Origin independence of the rotational strength and the common-origin error

1. Premises and conventions

The rotational strength of the fundamental transition 0 → 1 of a molecular vibration is defined as

R = Im[⟨0|μ|1⟩·⟨1|m|0⟩],   (1)

where μ and m are the electric and magnetic dipole operators. Both refer to an origin, and we derive how a calculated R changes when that origin moves. At each "Predict", write down an answer before reading on.

(a) Units are SI and e > 0. Electrons have charge −e, mass m₀, positions r_k and momenta p_k. Nucleus λ has charge Z_λe and position X_λ.

(b) The electronic Hamiltonian H is nonrelativistic with a local potential V, and spin magnetism is left out. Its ground state ψ is orbitally nondegenerate, normalised, and real at zero field.

(c) The vibration is harmonic, with mass-weighted coordinate Q, angular frequency ω and displacement vectors S_λ = ∂X_λ/∂Q. The dipoles are kept to first order in Q and in its time derivative Q̇. The quantum ħω is taken to be small against the electronic excitation energies, and terms in the acceleration Q̈ are dropped from the electronic response.

(d) "Exact" means that ψ is an eigenfunction of H. "Finite basis" means that ψ is the lowest variational state among the combinations of determinants built from finitely many orbitals, real at zero field. "Common origin" means that these orbitals do not depend on the field and that one origin serves for all nuclei.

The symbol ∂_Q means ∂/∂Q, and ∂_B is the gradient with respect to a uniform magnetic field B. Derivatives are taken at Q = 0 and zero field. With the origin O at the zero of coordinates,

μ = μ_el + e Σ Z_λ X_λ,   μ_el = −e Σ r_k,
m = m_el + (e/2) Σ Z_λ X_λ × Ẋ_λ,   m_el = −(e/2m₀) Σ r_k × p_k.   (2)

2. The rotational strength as a scalar product

Since ψ is real, the derivative of the electric dipole is

P_L = ∂_Q⟨μ⟩ = 2⟨∂_Qψ|μ_el|ψ⟩ + e Σ Z_λ S_λ.   (3)

The label L stands for length form, because μ_el contains positions.

Predict: what is ⟨ψ|m_el|ψ⟩ when the nuclei stand still?

It is zero. The operator is Hermitian, so its expectation value is real. It is also purely imaginary, so its expectation value in a real state is imaginary. An electronic moment therefore requires the response of the electrons to the nuclear velocity.

Write the moving state as ψ + Q̇χ, apart from its dynamical phase. To first order in Q̇, with the term in Q̈ dropped by premise (c), the time-dependent Schrödinger equation gives (H − E₀)χ = iħ∂_Qψ. Define G = Σ |n⟩⟨n|/(E_n − E₀), summed over the excited electronic states. Normalisation gives ⟨∂_Qψ|ψ⟩ = 0, so χ = iħG∂_Qψ.

A field B adds −m_el·B to H. First-order perturbation theory then gives ∂_Bψ = G m_el ψ, which is purely imaginary. Hence

⟨m_el⟩ = 2Q̇ Re⟨χ|m_el|ψ⟩ = −2iħQ̇ ⟨∂_Qψ|∂_Bψ⟩.

Adding the nuclear term of (2), with Ẋ_λ = S_λQ̇, gives ⟨m⟩ = −2iħMQ̇, where

M = ⟨∂_Qψ|∂_Bψ⟩ + (ie/4ħ) Σ Z_λ X_λ × S_λ.   (4)

The oscillator matrix elements are ⟨0|Q|1⟩ = √(ħ/2ω) and ⟨1|Q̇|0⟩ = i√(ħω/2). Their product is iħ/2, so (1) becomes

R = ħ² Im(P_L·M).   (5)

For a finite basis we adopt (3) to (5) as definitions, with the variational ψ. A field-dependent phase of ψ adds a multiple of ψ to ∂_Bψ, and this leaves M unchanged because ⟨∂_Qψ|ψ⟩ = 0.

Replacing Q by the Cartesian coordinate α of nucleus λ turns P_L and M into the atomic polar tensor P_L(λ)_αβ and the atomic axial tensor M(λ)_αβ. Multiplying these by S_λα and summing over λ and α restores the mode vectors.

3. Moving the origin

Let Y point from O to a new origin O′, and mark quantities referred to O′ by a prime. Each position in (2) is replaced by that position minus Y.

Predict: which factor in (5) changes?

The electric dipole changes by −Y times the total charge. That is independent of Q, so P_L is unchanged, and any change in R must come from M.

The field enters H = Σ [p_k + eA(r_k)]²/2m₀ + V through the vector potential A. About O it is ½B × r, and about O′ it is

A′(r) = ½B × (r − Y) = ½B × r + a,   a = −½B × Y.

Moving the origin thus adds a uniform vector potential a. Regard ψ as a function of the independent vectors B and a. For an exact state, or a finite basis with a common origin, ψ′ is this function evaluated at a = −½B × Y.

With ε the Levi-Civita symbol and repeated Cartesian indices summed, ∂a_δ/∂B_β = −½ε_βγδ Y_γ. The chain rule gives

∂_Bψ′ = ∂_Bψ − ½Y × ∂_aψ.   (6)

The term of H linear in a is (e/m₀)a·Σp_k, so ∂_aψ = −(e/m₀)G Σp_k ψ. In a finite basis, G is built from the variational states. This response contains the velocities p_k/m₀, and we define the velocity form of the dipole derivative as the real vector

P_V = −2iħ⟨∂_Qψ|∂_aψ⟩ + e Σ Z_λ S_λ.   (7)

Predict: insert (6) into (4). Do the electronic and nuclear changes combine into one term?

They do. The overlap changes by −½Y × ⟨∂_Qψ|∂_aψ⟩, which is −(i/4ħ)Y × (electronic part of P_V). Replacing X_λ by X_λ − Y changes the nuclear term by −(i/4ħ)Y × (nuclear part of P_V). Together,

M′ = M − (i/4ħ) Y × P_V,   (8)

or, for the atomic tensors,

M′(λ)_αβ = M(λ)_αβ − (i/4ħ) ε_βγδ Y_γ P_V(λ)_αδ.

4. The common-origin error

Predict: which form of the dipole derivative does (5) contribute, and which does (8) contribute?

Equation (5) brings P_L and equation (8) brings P_V, so

R′ − R = −(ħ/4) P_L·(Y × P_V).

Exchanging two vectors reverses the sign of a triple product, which gives the central result:

ΔR = R′ − R = (ħ/4) Y·(P_L × P_V).   (9)

In Gaussian units m carries an extra factor 1/c, and the prefactors in (8) and (9) become i/(4ħc) and ħ/(4c).

By (9), R is the same for all origins precisely when P_L × P_V = 0. Otherwise R varies linearly along that cross product and is constant on planes perpendicular to it. On one of these planes R is zero, and it has opposite signs on the two sides.

5. Exact wavefunctions

Predict: can a uniform vector potential be removed from H by a phase factor?

Take U = exp[−(ie/ħ)a·Σr_k] = exp[(i/ħ)a·μ_el]. Differentiating the exponential shows that (p_k + ea)U = Up_k, and U commutes with V and with B × r_k. Therefore

H(B, a) = U H(B, 0) U†.   (10)

An exact state consequently obeys ψ(B, a) = Uψ(B, 0), so that ∂_aψ = (i/ħ)μ_el ψ. The electronic part of (7) becomes

−2iħ(i/ħ)⟨∂_Qψ|μ_el|ψ⟩ = 2⟨∂_Qψ|μ_el|ψ⟩,

which is the electronic part of (3). Thus P_V = P_L and ΔR = 0. The vector M still changes, but its change is perpendicular to P_L.

Predict: which step is lost in a finite basis with a common origin?

The operator identity (10) survives, but Uψ need not lie in the variational space. Then P_V need not equal P_L. Section 7 gives a case in which their cross product is nonzero.

6. Two constructions that remove the error

London orbitals. Multiply each orbital φ, centred at a point K, by a field-dependent phase:

φ(r) → exp[−(ie/ħ)A(K)·r] φ(r).

Predict: what happens to these orbitals when the origin moves?

Every A(K) gains the same vector a, so every determinant gains the same factor U. By (10) the Hamiltonian is transformed by that U too. The Hamiltonian and overlap matrices are unchanged, and so are the variational coefficients. Hence ψ′ = Uψ holds within the finite basis.

Equation (6) then holds with (i/ħ)μ_el ψ in place of ∂_aψ, and the algebra of Section 5 gives

M′ = M − (i/4ħ) Y × P_L.

The change in R is (ħ/4)Y·(P_L × P_L) = 0, with no condition on P_V.

Distributed-origin gauge. Keep field-independent orbitals, and split M and P_L into the contributions M_λ and P_Lλ of the individual nuclear displacements. Evaluate each M_λ with the origin at the equilibrium position of its own nucleus, and call the result M_λ(own). Transfer it to the origin Y by the rule (8), but with the length form:

M_DO = Σ [M_λ(own) + (i/4ħ)(X_λ − Y) × P_Lλ].   (11)

For exact states this equals M′, because Section 5 applies to each nuclear displacement separately.

Predict: does the Y in (11) reach R?

It does not. The terms containing Y sum to −(i/4ħ)Y × P_L, whose scalar product with P_L in (5) is zero.

7. Illustration: CHFClBr with the origin moved from C to Br

Represent the molecule by a one-electron model. All its parameters except the masses are assumed, so the results belong to the model.

Put C at O and Br on the positive z axis at an assumed distance d = 1.9 Å, so that Y = (0, 0, d). Put H at an assumed 1.1 Å from C along (√8/3, 0, −1/3), with F and Cl completing a tetrahedron. Hold the halogens fixed, so that they drop out of the nuclear sums. Give the moving cores the assumed charge numbers Z_C = 1.5 and Z_H = 0.2. The assumed mode is

S_H = (0, 1, 0)/√m_r,   S_C = σ(1, −1, 1)/√m_r,   σ = 0.1.

With masses m_H = 1.008 amu and m_C = 12 amu, mass weighting requires m_r = m_H + 3σ²m_C = 1.37 amu.

The electron sits in a harmonic well attached to C,

V = ½m₀Ω² Σ u_j (x_j − X_Cj)²,   j = x, y, z,

with assumed stiffness ratios u_x = 2, u_y = 1 and u_z = 1.5. The basis consists of the ground state |s⟩ and the three first excited states |j⟩ of the isotropic oscillator of frequency Ω, all fixed at O.

With b = √(ħ/2m₀Ω), the matrix elements are ⟨j|x_j|s⟩ = b and ⟨j|p_j|s⟩ = iħ/2b. At Q = 0, reflection symmetry makes H diagonal. The mean of x_j² is 3b² in |j⟩ and b² in the other three states, so |j⟩ lies ½ħΩ(1 + u_j) above |s⟩, and ψ = |s⟩.

The perturbations are ∂_QH = −m₀Ω² Σ u_j S_Cj x_j and ∂H/∂a_j = (e/m₀)p_j. First-order perturbation theory gives

∂_Qψ = Σ u_j S_Cj |j⟩/[b(1 + u_j)],
∂ψ/∂a_j = −2ieb |j⟩/[ħ(1 + u_j)].

On insertion into (3) and (7), b cancels:

P_Lj = eZ_H S_Hj + eS_Cj [Z_C − 2u_j/(1 + u_j)],
P_Vj = eZ_H S_Hj + eS_Cj [Z_C − 4u_j/(1 + u_j)²].

Predict: along which axis do the two forms agree?

They agree where u_j = 1, here along y. In units of e/√m_r,

P_L = (0.0167, 0.150, 0.0300),
P_V = (0.0611, 0.150, 0.0540).

The angle between them is 16.9°, so their cross product is nonzero.

With the origin at C, the angular momentum operator annihilates |s⟩, so the overlap in (4) vanishes. Since X_C = 0, the hydrogen term remains, and (5) gives

R(C) = (ħeZ_H/4) P_L·(X_H × S_H).   (12)

Equation (9) gives ΔR = (ħd/4)(P_Lx P_Vy − P_Ly P_Vx).

Predict: from the components above, does R rise or fall?

It falls. In units of one debye times one nuclear magneton, D μ_N,

R(C) = 0.0132,
ΔR = −0.0224,
R(Br) = −0.00923.

The calculated rotational strength changes sign, passing through zero when the origin is 1.12 Å from C along the bond.

Predict: what do the two constructions of Section 6 give?

With the origin at C, the London phases of these orbitals equal 1, so the London result is R(C). In (11), both M_λ(own) vanish: the carbon overlap is zero as above, and ψ does not depend on X_H. At Y = 0, (11) therefore reproduces (12). Both constructions give 0.0132 D μ_N at every origin.

The exact ground state of the well follows C rigidly, so its dipole derivative is eZ_H S_H + e(Z_C − 1)S_C. Its overlap term about C vanishes, because ∂_Qψ is odd and ∂_Bψ is even under inversion. Inserting this derivative into (12) gives 0.0248 D μ_N, at every origin by Section 5. The two constructions thus remove the origin dependence, while their value still differs from the model's exact one.

The origin position $Y_z$ runs from C along the bond to just beyond Br in the plot of R below, with all model parameters held fixed. The common-origin result falls linearly, as (9) requires, and changes sign at 1.12 Å. London orbitals and the distributed-origin gauge (DO) share one horizontal line at 0.0132 D μ_N, which lies below the exact value of 0.0248 D μ_N.

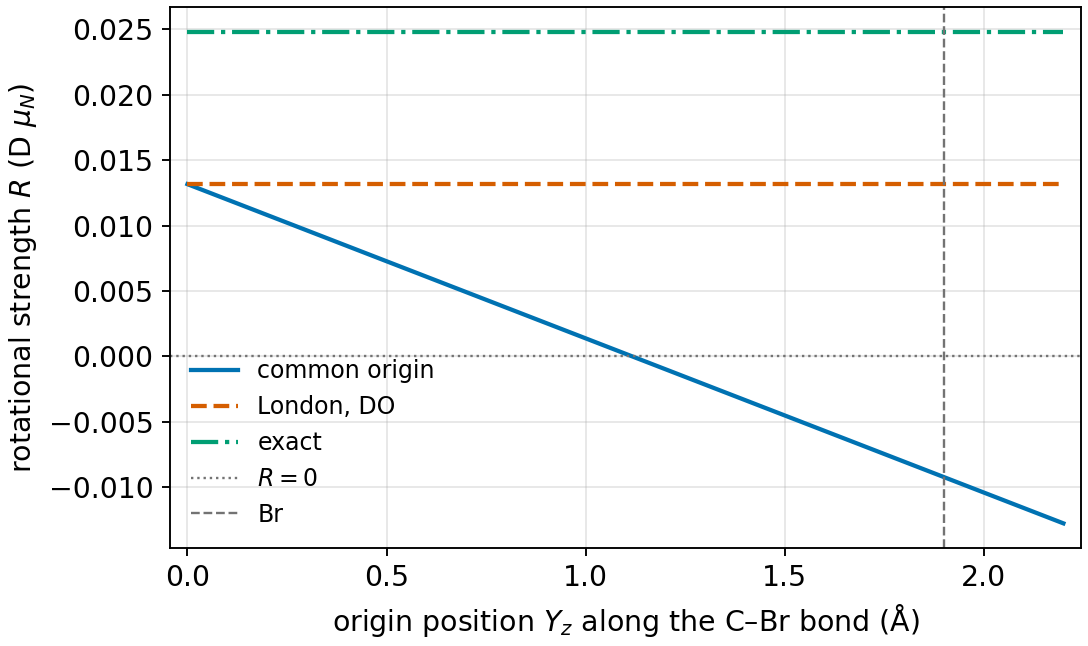

